An electron is bound by two opposite point charges, $q=e$, held fixed in space. The circles show the decay lengths $d_n=1/\kappa_n$ of its two lowest levels, calculated numerically; the energies are $-\kappa_n^2/2$ in atomic units.

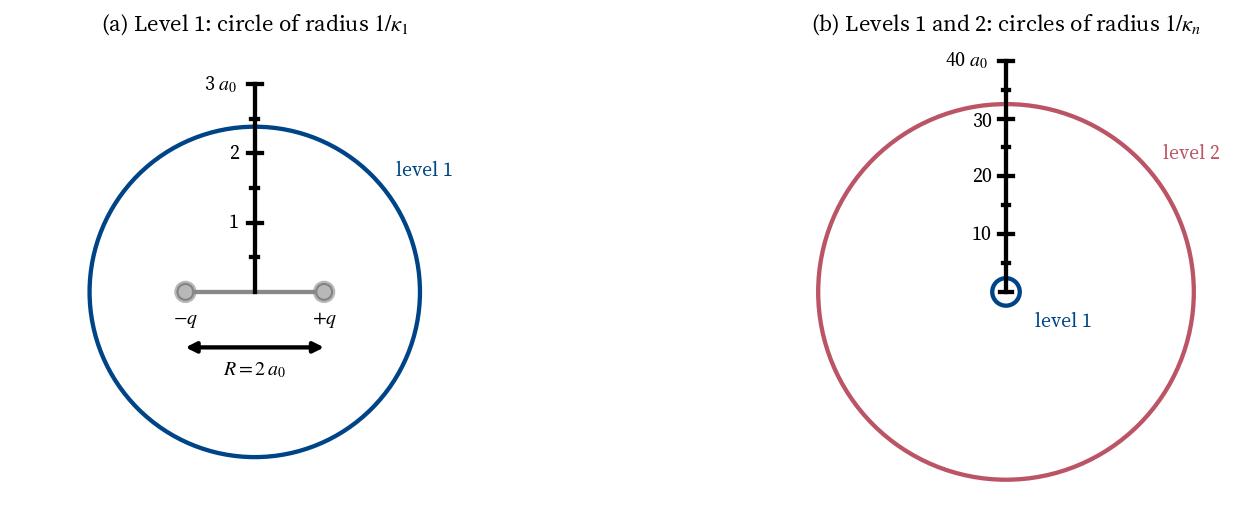

**Exercise.** Far from the charges, the radial function $u=r\psi$ obeys

$$-u''+\frac{\lambda}{r^2}\,u=-\kappa^2u .$$

The number $\lambda$ combines the dipole's attraction with the kinetic energy of the electron's motion in angle.

1. Estimate $\lambda$ from the circles.
2. Compare it with the value $\lambda$ would have if the electron could sit exactly on the axis, on the positive side, at no kinetic cost.

**Solution.**

1. For distances well beyond the charges but well inside $d_n$, the term $\kappa^2$ is negligible. Trying $u=r^s$ gives $s(s-1)=\lambda$. Levels that crowd towards zero energy need complex $s=\tfrac12\pm i\tau$, with $\lambda=-\tfrac14-\tau^2$, so

 $$u\propto\sqrt r\,\sin(\tau\ln r+\text{const}).$$

 The charges fix the phase at the inner end, and the decaying tail fixes it near $r\sim d_n$. The next level must fit in one more half-wave, counted in $\ln r$:

 $$\tau\ln\frac{d_2}{d_1}=\pi .$$

 The blue circle in (a) cuts the scale at about $2.4\,a_0$, the red one in (b) at about $32.5\,a_0$. The ratio is 13.5, so $\tau\approx\pi/2.60\approx1.21$ and $\lambda\approx-1.7$.

 Level 1 reaches only a little beyond the charges, so the far-field rule is stretched there. The logarithm softens the error: solving the angular problem directly gives $-1.705$.

2. Panel (a) gives the dipole moment $p=qR=2\,ea_0$. On the axis the potential is $-p/r^2$, which corresponds to $\lambda=-2p=-4$.

 The actual $\lambda$ is therefore less than half as negative as the on-axis value. Two effects together make up the difference of about 2.3: the electron is spread over a range of angles, which weakens its average attraction, and gathering on the positive side costs angular kinetic energy.